# Two trapped electrons at 2 V reverse bias

A model Schottky diode on n-type GaAs is held at 350 K. It contains an electron trap 0.75 eV below the conduction band, with a hole cross-section so small that hole emission can be neglected. A long stay at 0 V fills the traps in layers A and B. The reverse bias is then stepped to 2 V, held there for 2 s, and finally raised to 5 V.

The curves give the trap level at each bias, calculated in the depletion approximation. Emission into the conduction band has a mean time of 0.24 s, with any field enhancement ignored.

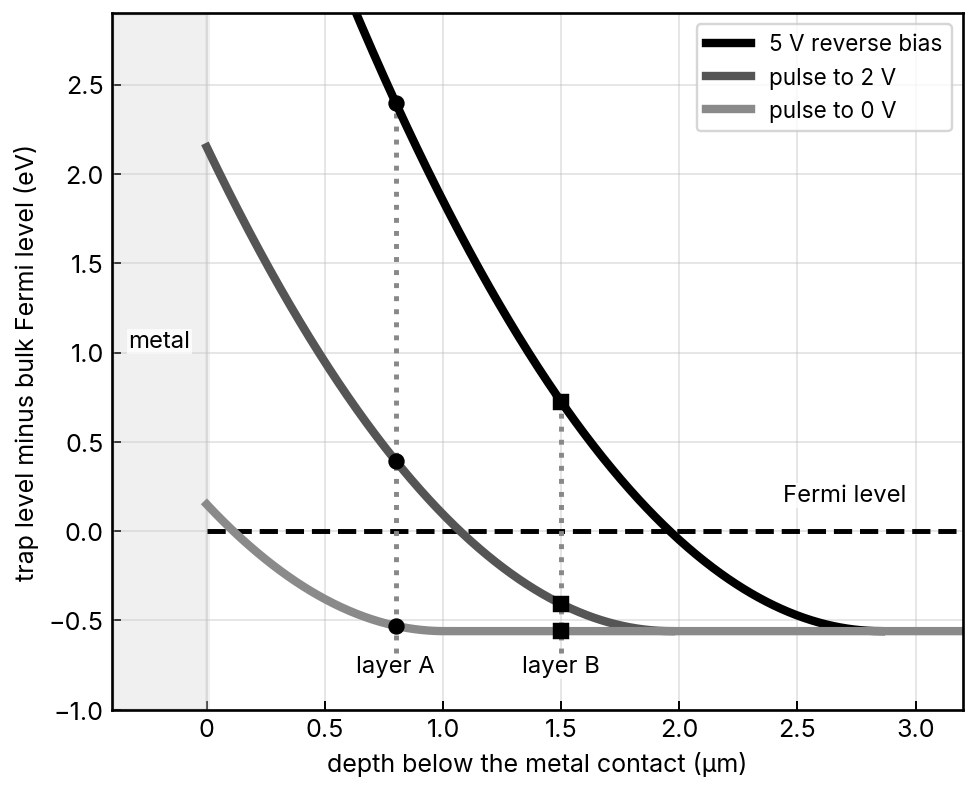

**Question.** Pick one electron sitting in a trap in layer A and one in layer B at the moment of the step to 2 V. What most probably happens during the 2 s at that bias?

1. Both electrons are emitted. The trap in A stays empty, while the trap in B is refilled by another electron.
2. The electron in A is emitted. The one in B stays in its trap until the bias reaches 5 V.
3. Both electrons are emitted and both traps stay empty, because both layers lie inside the depletion region.
4. Both electrons stay in their traps until the bias reaches 5 V.

## Answer: 1

To escape, each electron must climb from the trap to the conduction band. The band edge moves up and down with the trap level, so this climb is 0.75 eV in both layers. The chance that a given electron is still in its trap after 2 s is $e^{-2/0.24}\approx 2\times10^{-4}$, in A as in B.

The layers differ in what follows. On the 2 V curve, find the marker for layer B and read its distance $\Delta$ from the dashed line. With $kT=0.030$ eV, capture into an empty trap there is faster than emission from a full one by the factor $e^{\Delta/kT}$, which comes out above $10^5$. The vacancy therefore lasts a few microseconds at most.

The new electron comes from the tail of free carriers that reaches into the depletion region. The two lower squares are about 0.15 eV apart, which is the band bending at B under 2 V. The free-electron density is thus about $e^{-5}$, or 0.7%, of its bulk value. That is little charge beside the donors, but ample for capture.

In layer A the 2 V marker lies on the other side of the dashed line, at nearly the same distance. The same exponential now works against capture, and the emptied trap stays empty.

## Why the others fail

**Option 2** gives the right occupancies but the wrong history for the electron in B. A level well below the Fermi level is full nearly all the time, yet its occupants keep changing. A capacitance measurement responds to the trapped charge and cannot tell the original electron from its replacement.

**Option 3** puts the boundary between full and empty traps at the depletion edge. Layer B is indeed depleted at 2 V: the curve is still falling there and flattens only near 2 µm. But the traps change from mostly empty to mostly full where the curve crosses the dashed line, and that happens on the metal side of B. Between the crossing and the depletion edge lies a zone of depleted material with filled traps. Measure its width on the 2 V curve and again on the 5 V curve: it is the same, because the two curves are one parabola shifted sideways.

**Option 4** would need emission to be switched off at 2 V. The bias changes the supply of electrons for recapture; in this model it leaves the escape rate alone.

The step to 5 V completes the story for layer B. Its marker moves above the dashed line, the supply of free electrons collapses, and the current occupant leaves without a successor, again after 0.24 s on average. Layer A has no trapped electrons left to add to that transient, although its level now stands much higher than B's.